Dear colleague,

Two polar modes are the fewest that make the Lyddane–Sachs–Teller (LST) relation a product. They also show conditions under which a Curie–Weiss permittivity implies Cochran's law for the soft mode.

**Model.** Take an insulating cubic crystal with undamped harmonic modes, wavelengths long compared with the cell, and no retardation. Along each cube axis, a cell of volume $v$ has two mass-weighted coordinates $u_j$, with mode charges $z_j$ and frequencies $\omega_j>0$. In SI units, with macroscopic field $E$ and electronic permittivity $\varepsilon_\infty$,

$$\ddot u_j=-\omega_j^2u_j+z_jE,\qquad D=\varepsilon_0\varepsilon_\infty E+\frac1v\sum_j z_ju_j .$$

Define the frequencies $g_j=z_j/\sqrt{\varepsilon_0\varepsilon_\infty v}$. Driving at frequency $\omega$ gives $u_j=z_jE/(\omega_j^2-\omega^2)$, hence the relative permittivity

$$\varepsilon(\omega)=\varepsilon_\infty\Big(1+\sum_j\frac{g_j^2}{\omega_j^2-\omega^2}\Big).\tag{1}$$

**Solution.** In a transverse wave, $\nabla\times\mathbf E=0$ forces $E=0$, so the $\omega_j$ are the transverse optical (TO) frequencies. In a longitudinal wave, $\nabla\cdot\mathbf D=0$ forces $D=0$. Eliminating $E$ gives $\ddot u=-Mu$, with

$$M=\begin{pmatrix}A&g_1g_2\\g_1g_2&B\end{pmatrix},\qquad A=\omega_1^2+g_1^2,\quad B=\omega_2^2+g_2^2 .$$

Its eigenvalues are the squared longitudinal optical (LO) frequencies,

$$\Omega_\pm^2=\frac{A+B}{2}\pm\sqrt{\frac{(A-B)^2}{4}+g_1^2g_2^2}.$$

Their product is $\det M=\omega_1^2\omega_2^2+g_1^2\omega_2^2+g_2^2\omega_1^2$. Dividing by $\omega_1^2\omega_2^2$ and comparing with (1),

$$\frac{\Omega_-^2\Omega_+^2}{\omega_1^2\omega_2^2}=1+\frac{g_1^2}{\omega_1^2}+\frac{g_2^2}{\omega_2^2}=\frac{\varepsilon(0)}{\varepsilon_\infty}.\tag{2}$$

For $N$ modes per axis, $M=\mathrm{diag}(\omega_j^2)+gg^{\mathsf T}$. The matrix determinant lemma gives $\det M=(1+\sum_jg_j^2/\omega_j^2)\prod_j\omega_j^2$, which is the general LST relation:

$$\frac{\varepsilon(0)}{\varepsilon_\infty}=\prod_{j=1}^N\frac{\Omega_j^2}{\omega_j^2}.\tag{3}$$

**Softening.** Let $\omega_1$ depend on temperature while $\omega_2$, $g_1$, $g_2$ and $\varepsilon_\infty$ stay fixed. Then $\varepsilon(0)=\varepsilon_b+\varepsilon_\infty g_1^2/\omega_1^2$, with constant background $\varepsilon_b=\varepsilon_\infty(1+g_2^2/\omega_2^2)$. For $T>T_0$, the Curie–Weiss law with Curie constant $C$ is therefore equivalent to Cochran's law:

$$\varepsilon(0)=\varepsilon_b+\frac{C}{T-T_0}\iff\omega_1^2=\frac{\varepsilon_\infty g_1^2}{C}(T-T_0).\tag{4}$$

The LO frequencies move too, but their product stays finite and nonzero as $T\to T_0$:

$$\Omega_-^2\Omega_+^2=g_1^2\omega_2^2\Big[1+\frac{\varepsilon_b(T-T_0)}{C}\Big].\tag{5}$$

In general, with $\varepsilon_\infty$ and the other TO frequencies fixed, (3) turns a Curie–Weiss divergence into $\omega_1^2\propto T-T_0$ to leading order, provided the LO product has a finite, nonzero limit at $T_0$. You need this proviso: $g_1^2\propto T-T_0$ with $\omega_1^2\propto(T-T_0)^2$ also gives a Curie–Weiss law.

**Numbers.** For KTaO₃ between 50 and 300 K, take $\varepsilon_\infty$ = 4.592 (compiled value, Houtput 2024), treated as temperature independent. Assume $\hbar\omega_2$ = 70 meV, $\hbar g_1$ = 80 meV, $\hbar g_2$ = 35 meV, $C$ = 60000 K, $T_0$ = 10 K, and (4) throughout this range. The results are thus the model's, not the material's. The background is $\varepsilon_b$ = 5.74.

| $T$ (K) | $\hbar\omega_1$ (meV) | $\hbar\Omega_-$ (meV) | $\hbar\Omega_+$ (meV) | $\varepsilon(0)$, Curie–Weiss | $\varepsilon(0)$, LST product |
|---|---|---|---|---|---|
| 50 | 4.43 | 58.89 | 95.27 | 1505.7 | 1505.7 |
| 150 | 8.28 | 59.09 | 95.40 | 434.3 | 434.3 |
| 300 | 11.92 | 59.38 | 95.61 | 212.6 | 212.6 |

The last two columns agree, as (2) requires. Across the range $\omega_1^2$ grows by a factor of 7.25, while the product (5) grows by 2.38%. If you calibrated $\varepsilon(0)\,\omega_1^2$ at 50 K and treated the LO frequencies as fixed, the model's $\omega_1^2$ at 300 K would exceed your inferred value by that percentage.

Only the soft TO energy $\hbar\omega_1$ falls steeply on cooling, vanishing as $\sqrt{T-T_0}$, while the two LO energies stay almost level on either side of the fixed $\hbar\omega_2$ = 70 meV. The plot shows all four on a logarithmic scale, with the parameters above and with (4) continued below 50 K to just above $T_0$ = 10 K. In the LST product (2), the divergence of $\varepsilon(0)$ thus comes entirely from $\omega_1^2$ in the denominator.

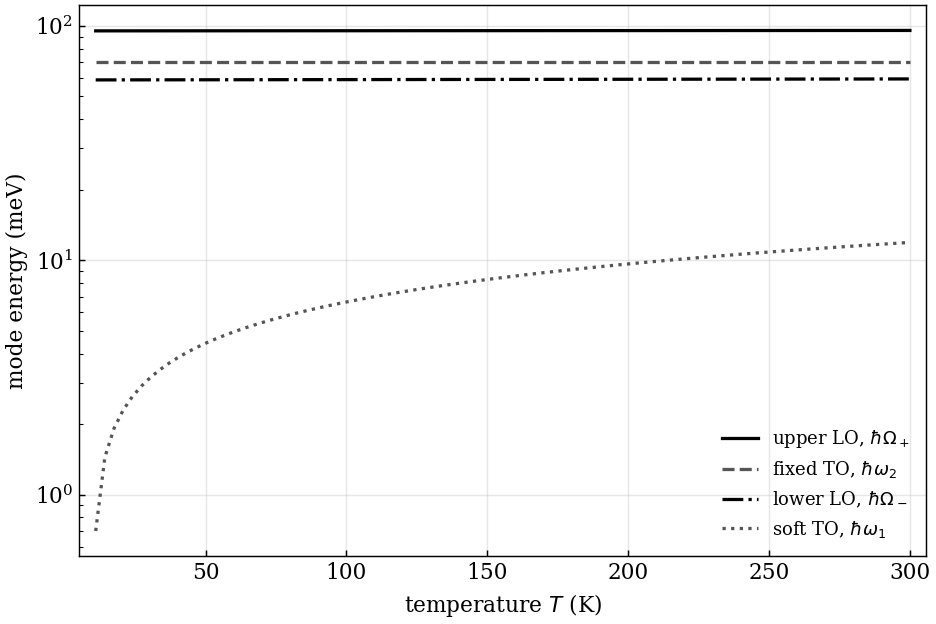

